\section*{Conventions}

A cubic crystal of volume $V$ is treated in the Debye model. Its three acoustic branches share the dispersion $\omega=vq$ up to a cutoff $\omega_D=k_B\theta/\hbar$. The temperature gradient $T'=dT/dz$ is weak and uniform, $\vartheta$ is the angle between the wavevector $\mathbf q$ and the $z$ axis, and terms of first order in $T'$ are kept. With $x=\hbar\omega/k_BT$, the equilibrium occupation and its thermal weight are
\begin{equation}
n_0=\frac{1}{e^x-1},\qquad g(x)=\frac{e^x}{(e^x-1)^2}.
\end{equation}
Normal processes conserve the total phonon momentum and have relaxation time $\tau_N(\omega)$. Resistive processes destroy it and have relaxation time $\tau_R(\omega)$. Both times are the same for the three branches. $C$ is the heat capacity per volume, and the heat flux is $Q=-\kappa T'$.

\section*{Problem 1. The thermal average}

(a) Express $C$ as an integral over $x$ and define the average in which each frequency counts by its share of $C$. (b) Evaluate the integrals that occur for $T\ll\theta$.

\textbf{Solution.} (a) The density of modes per volume is $D(\omega)=3\omega^2/(2\pi^2v^3)$. Since $\partial n_0/\partial T=(x/T)\,g(x)$, the heat capacity is
\begin{equation}
C=\int_0^{\omega_D}\! D\,\hbar\omega\,\frac{\partial n_0}{\partial T}\,d\omega
=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3\int_0^{\theta/T}x^4g(x)\,dx .
\label{C}
\end{equation}
The share of each frequency therefore defines
\begin{equation}
\langle f\rangle=\frac{\int_0^{\theta/T} f\,x^4g\,dx}{\int_0^{\theta/T}x^4g\,dx}.
\label{avg}
\end{equation}
The mean of $\cos^2\vartheta$ over all directions is $1/3$, so for any function $f(\omega)$ a sum over modes becomes
\begin{equation}
\frac1V\sum \hbar\omega\,\frac{\partial n_0}{\partial T}\,f\cos^2\vartheta=\frac C3\langle f\rangle .
\label{sum}
\end{equation}

(b) For $T\ll\theta$ the upper limit is replaced by infinity. Expanding $g=\sum_{k\ge1}k\,e^{-kx}$ and integrating term by term gives, for integer $m\ge2$,
\begin{equation}
I_m=\int_0^\infty x^m g\,dx=\sum_{k=1}^\infty k\,\frac{m!}{k^{m+1}}=m!\,\zeta(m).
\label{Im}
\end{equation}
In particular
\begin{equation}
I_4=\frac{4\pi^4}{15},\qquad I_8=\frac{64\pi^8}{15}.
\end{equation}
The first of these turns \eqref{C} into
\begin{equation}
C=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3 .
\label{Clow}
\end{equation}

\section*{Problem 2. The drifting phonon gas}

Normal processes relax the phonons towards the drifting distribution
\begin{equation}
n_D=\frac{1}{\exp[(\hbar\omega-\hbar\mathbf q\cdot\mathbf u)/k_BT]-1},
\end{equation}
with a small drift velocity $\mathbf u$ along $z$. Write $u=-\beta v^2T'/T$, which defines a time $\beta$, and find $n_D-n_0$ to first order.

\textbf{Solution.} The derivative of $1/(e^{x-y}-1)$ with respect to $y$ at $y=0$ is $g(x)$. Here $y=\hbar q u\cos\vartheta/k_BT=xu\cos\vartheta/v$, because $q=\omega/v$. Hence
\begin{equation}
n_D-n_0=\frac{u}{v}\,x\,g\cos\vartheta
=-\beta\,v\cos\vartheta\;T'\,\frac{\partial n_0}{\partial T}.
\label{drift}
\end{equation}
The second form uses $xg=T\,\partial n_0/\partial T$. The drift thus has the form of a response to the gradient with one common time $\beta$ for all frequencies.

\section*{Problem 3. Conductivity at finite normal scattering}

The steady Boltzmann equation with the two relaxation terms is
\begin{equation}
v\cos\vartheta\;T'\,\frac{\partial n_0}{\partial T}
=\frac{n_D-n}{\tau_N}+\frac{n_0-n}{\tau_R}.
\label{bte}
\end{equation}
Determine $\beta$ from momentum conservation and then find $\kappa$.

\textbf{Solution.} Let $1/\tau_c=1/\tau_N+1/\tau_R$. Inserting \eqref{drift} in \eqref{bte} and solving for the deviation gives
\begin{equation}
n-n_0=-v\cos\vartheta\;T'\,\frac{\partial n_0}{\partial T}\;
\tau_c\left(1+\frac{\beta}{\tau_N}\right).
\label{dev}
\end{equation}
Normal processes leave the total momentum unchanged, so
\begin{equation}
\sum \hbar q\cos\vartheta\;\frac{n-n_D}{\tau_N}=0 .
\end{equation}
Subtract \eqref{drift} from \eqref{dev} and use $1-\tau_c/\tau_N=\tau_c/\tau_R$. The bracket that multiplies the common factor is then $\tau_c-\beta\tau_c/\tau_R$. With $q=\omega/v$ and \eqref{sum}, the condition becomes
\begin{equation}
\left\langle\frac{\tau_c}{\tau_N}\right\rangle
-\beta\left\langle\frac{\tau_c}{\tau_N\tau_R}\right\rangle=0,
\qquad
\beta=\frac{\langle\tau_c/\tau_N\rangle}{\langle\tau_c/(\tau_N\tau_R)\rangle}.
\label{beta}
\end{equation}
The heat flux is $Q=V^{-1}\sum\hbar\omega\,v\cos\vartheta\,(n-n_0)$. Equations \eqref{dev} and \eqref{sum} give
\begin{equation}
\kappa=\frac13Cv^2\left[\langle\tau_c\rangle+
\frac{\langle\tau_c/\tau_N\rangle^2}{\langle\tau_c/(\tau_N\tau_R)\rangle}\right].
\label{callaway}
\end{equation}
This is the Callaway form of the conductivity. The second term comes from the term with $\beta$ in \eqref{dev}.

\section*{Problem 4. The limit of dominant normal scattering}

(a) Let $\tau_N=\epsilon\,s(\omega)$ with $s>0$ and finite $\langle s\rangle$, and let $\langle1/\tau_R\rangle$ be finite and positive. Find $\kappa$ for $\epsilon\to0$. (b) For a frequency-independent $\tau_N$, find the first correction, given that the averages of the first three powers of $1/\tau_R$ are finite.

\textbf{Solution.} (a) The ratios in \eqref{callaway} are
\begin{equation}
\frac{\tau_c}{\tau_N}=\frac{\tau_R}{\tau_R+\tau_N},\qquad
\frac{\tau_c}{\tau_N\tau_R}=\frac{1}{\tau_R+\tau_N}.
\end{equation}
As $\epsilon\to0$ they tend to $1$ and $1/\tau_R$. They are bounded by these same functions, whose averages are finite, so by dominated convergence the limit may be taken inside the averages. The first term of \eqref{callaway} vanishes because $\langle\tau_c\rangle\le\langle\tau_N\rangle=\epsilon\langle s\rangle$. The Ziman limit follows:
\begin{equation}
\kappa_Z=\frac13\,\frac{Cv^2}{\langle1/\tau_R\rangle}.
\label{ziman}
\end{equation}
The normal time has dropped out. Rapid normal scattering enforces a common drift, and the resistive \emph{rates} are averaged, not the times.

(b) Write $R=1/\tau_R$. To first order in $\tau_N$,
\begin{equation}
\langle\tau_c\rangle\approx\tau_N,\quad
\left\langle\frac{\tau_c}{\tau_N}\right\rangle\approx1-\tau_N\langle R\rangle,\quad
\left\langle\frac{\tau_c}{\tau_N\tau_R}\right\rangle\approx\langle R\rangle-\tau_N\langle R^2\rangle .
\end{equation}
The drift term of \eqref{callaway} becomes $1/\langle R\rangle-2\tau_N+\tau_N\langle R^2\rangle/\langle R\rangle^2$. Adding $\langle\tau_c\rangle$ gives
\begin{equation}
\frac{\kappa}{\kappa_Z}\approx1+\tau_N\langle R\rangle
\left(\frac{\langle R^2\rangle}{\langle R\rangle^2}-1\right).
\label{corr}
\end{equation}
The bracket is the variance of $R$ divided by $\langle R\rangle^2$. If $R$ varies with frequency, the limit is therefore approached from above.

\section*{Problem 5. An upper bound}

Show that $\kappa_Z\le\frac13Cv^2\langle\tau_R\rangle$, and state when equality holds.

\textbf{Solution.} If $\langle\tau_R\rangle$ diverges, the inequality holds because $\kappa_Z$ is finite. Otherwise let $\tau$ and $\tau'$ be the resistive times at two frequencies drawn independently with the weight of \eqref{avg}, and let double brackets average over both. Symmetrising the product of the two averages gives
\begin{equation}
\langle\tau_R\rangle\left\langle\frac1{\tau_R}\right\rangle-1
=\frac12\left\langle\!\left\langle\frac{\tau}{\tau'}+\frac{\tau'}{\tau}-2\right\rangle\!\right\rangle
=\frac12\left\langle\!\left\langle\frac{(\tau-\tau')^2}{\tau\tau'}\right\rangle\!\right\rangle\ge0 .
\end{equation}
Thus $1/\langle1/\tau_R\rangle\le\langle\tau_R\rangle$, which with \eqref{ziman} is the claim. For continuous $\tau_R(\omega)$, equality requires that $\tau_R$ be the same at all frequencies.

\section*{Problem 6. Resistive rate proportional to $\omega^4$}

Take $1/\tau_R=A\omega^4$ and $T\ll\theta$. (a) Find $\kappa_Z$ and its temperature dependence for constant $A$ and $v$. (b) Compare with the bound of Problem 5 when the upper limit of the integrals is infinite.

\textbf{Solution.} (a) In terms of $x$ the rate is $A(k_BT/\hbar)^4x^4$. From Problem 1,
\begin{equation}
\langle x^4\rangle=\frac{I_8}{I_4}=16\pi^4 .
\end{equation}
Equation \eqref{ziman} becomes
\begin{equation}
\kappa_Z=\frac{Cv^2}{48\pi^4A\,(k_BT/\hbar)^4}.
\label{kA}
\end{equation}
By \eqref{Clow}, $C\propto T^3$, while the averaged rate grows as $T^4$. Hence $\kappa_Z\propto1/T$.

(b) The average time contains $\langle x^{-4}\rangle$, whose numerator is the integral of $g$. With a lower limit $x_0>0$,
\begin{equation}
\int_{x_0}^\infty g\,dx=\frac{1}{e^{x_0}-1},
\end{equation}
which diverges as $x_0\to0$. So $\langle\tau_R\rangle$ is infinite while $\kappa_Z$ is finite. Averaging the times gives the weakly scattered long waves an unlimited contribution. The common drift removes this divergence.

\section*{Problem 7. The coefficient $A$ for mass defects}

A fraction $c$ of the formula units, each of mass $M$ and volume $V_0$, carries an excess mass $\Delta M$. Force constants are unchanged, wavelengths are long compared with the lattice constant, and the defects scatter independently. Each displacement component $w$ obeys
\begin{equation}
\rho\,\ddot w=\rho v^2\nabla^2w+f,\qquad \rho=\frac{M}{V_0},
\end{equation}
where $f$ is a force density. Find $A$ to leading order in the scattered wave.

\textbf{Solution.} An incident wave of amplitude $U$ moves the defect as $U\cos\omega t$. The excess mass then exerts on the medium the reaction force $-\Delta M\,\ddot w=F\cos\omega t$ with $F=\Delta M\,\omega^2U$. A point force of this kind emits the wave
\begin{equation}
w=\frac{F}{4\pi\rho v^2r}\cos\left[\omega\left(t-\frac rv\right)\right].
\end{equation}
The energy flux is $-\rho v^2\,\dot w\,\partial w/\partial r$. Its mean over a period, integrated over a sphere, is the radiated power
\begin{equation}
P=\frac{F^2\omega^2}{8\pi\rho v^3}.
\end{equation}
Dividing $P$ by the incident intensity $\frac12\rho\omega^2U^2v$ gives the cross section
\begin{equation}
\sigma=\frac{(\Delta M)^2\omega^4}{4\pi\rho^2v^4}.
\end{equation}
The scattered wave is the same in all directions. A deviation proportional to $\cos\vartheta$ therefore receives no net return from scattering, and it decays at the full rate $(c/V_0)\sigma v$. With $\rho=M/V_0$,
\begin{equation}
A=\frac{V_0\Gamma}{4\pi v^3},\qquad \Gamma=c\left(\frac{\Delta M}{M}\right)^2 .
\label{A}
\end{equation}
Inserting \eqref{A} and \eqref{Clow} in \eqref{kA} yields
\begin{equation}
\kappa_Z=\frac{\hbar v^2}{30\pi\,V_0\,\Gamma\,T}.
\label{final}
\end{equation}

\section*{Problem 8. Sodium fluoride with impurities}

Apply the result to NaF at 15 K with 10 ppm of impurities, counted per formula unit. The impurity is assumed to be potassium on sodium sites, acting through its mass. Umklapp and boundary scattering are left out of the model, so that the impurities supply the whole resistive rate. The compiled values are the lattice constant $a=$ 4.63 \AA\ (300 K, listed by Wikipedia) and the Debye temperature $\theta=$ 430 K (temperature not stated, listed by M. Råsander 2015). Both are used unchanged at 15 K, and $\theta$ is taken as the cutoff for three modes per atom. The masses of Na, F and K are 22.990, 18.998 and 39.098 amu.

(a) Find $v$, $C$ and $\kappa_Z$. (b) Check the condition $T\ll\theta$. (c) Find the departure from the limit for an assumed frequency-independent normal time $\tau_N=$ 1 ns.

\textbf{Solution.} (a) The cubic cell of the rock salt structure holds 4 formula units, so $V_0=a^3/4$, and the number of atoms per volume is $n_a=8/a^3$. Setting the integral of $D$ up to $\omega_D$ equal to $3n_a$ gives
\begin{equation}
v=\frac{k_B\theta}{\hbar\,(6\pi^2n_a)^{1/3}} .
\end{equation}
This is 3340 m/s. Equation \eqref{Clow} then gives $C=$ 0.0110 J/(cm$^3$\,K).

The excess mass is $\Delta M=$ 16.1 amu on a formula unit of $M=$ 41.99 amu, so $(\Delta M/M)^2=$ 0.147. By \eqref{A}, the resistive rate at $x=1$ is $A(k_BT/\hbar)^4=$ 1160 s$^{-1}$. Multiplication by $16\pi^4$ gives the averaged rate, whose inverse is
\begin{equation}
\tau_Z=\frac{1}{\langle1/\tau_R\rangle}=\frac{1}{16\pi^4A(k_BT/\hbar)^4}.
\end{equation}
Its value is 555 ns, which corresponds to a path $v\tau_Z$ of 1.86 mm. The conductivity of the model is
\begin{equation}
\kappa_Z=\frac13Cv^2\tau_Z .
\end{equation}
The result is $\kappa_Z=$ 228 W/(cm\,K), and \eqref{final} gives the same value.

(b) The upper limit of the integrals is $\theta/T=$ 28.7. Extending it to infinity adds to the integral of $x^8g$ a part that is 5.5 parts per million of $I_8$. For the integral of $x^4g$ the added fraction is smaller. The low-temperature formulas therefore apply to this model at 15 K.

(c) For $R=A\omega^4$ the ratio in \eqref{corr} is
\begin{equation}
\frac{\langle R^2\rangle}{\langle R\rangle^2}=\frac{\langle x^8\rangle}{\langle x^4\rangle^2},
\qquad \langle x^8\rangle=\frac{12!\,\zeta(12)}{4!\,\zeta(4)} .
\end{equation}
Its value is 7.59. With $\langle R\rangle=1/\tau_Z$, equation \eqref{corr} predicts that $\kappa$ exceeds $\kappa_Z$ by 1.19 percent. Numerical integration of the full expression \eqref{callaway} gives an excess of 1.14 percent. For the assumed normal time, the Ziman limit thus describes the model to within this excess, and the conductivity lies above the limit, as Problem 4 requires.

How does the conductivity leave the Ziman limit as normal scattering becomes slower? The plot shows $\kappa/\kappa_Z$ against a frequency-independent $\tau_N$, from the full expression \eqref{callaway} and from the first-order result \eqref{corr}, for NaF at 15 K with 10 ppm of impurities. Both curves start from the limit with the same slope, but the full result then bends below the straight line, so the first-order correction increasingly overestimates the excess.

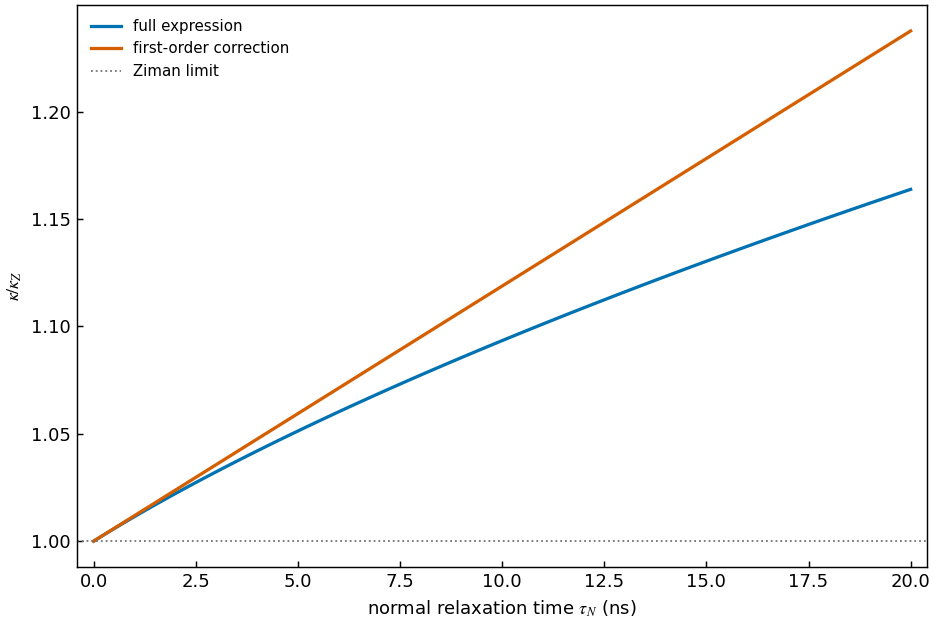

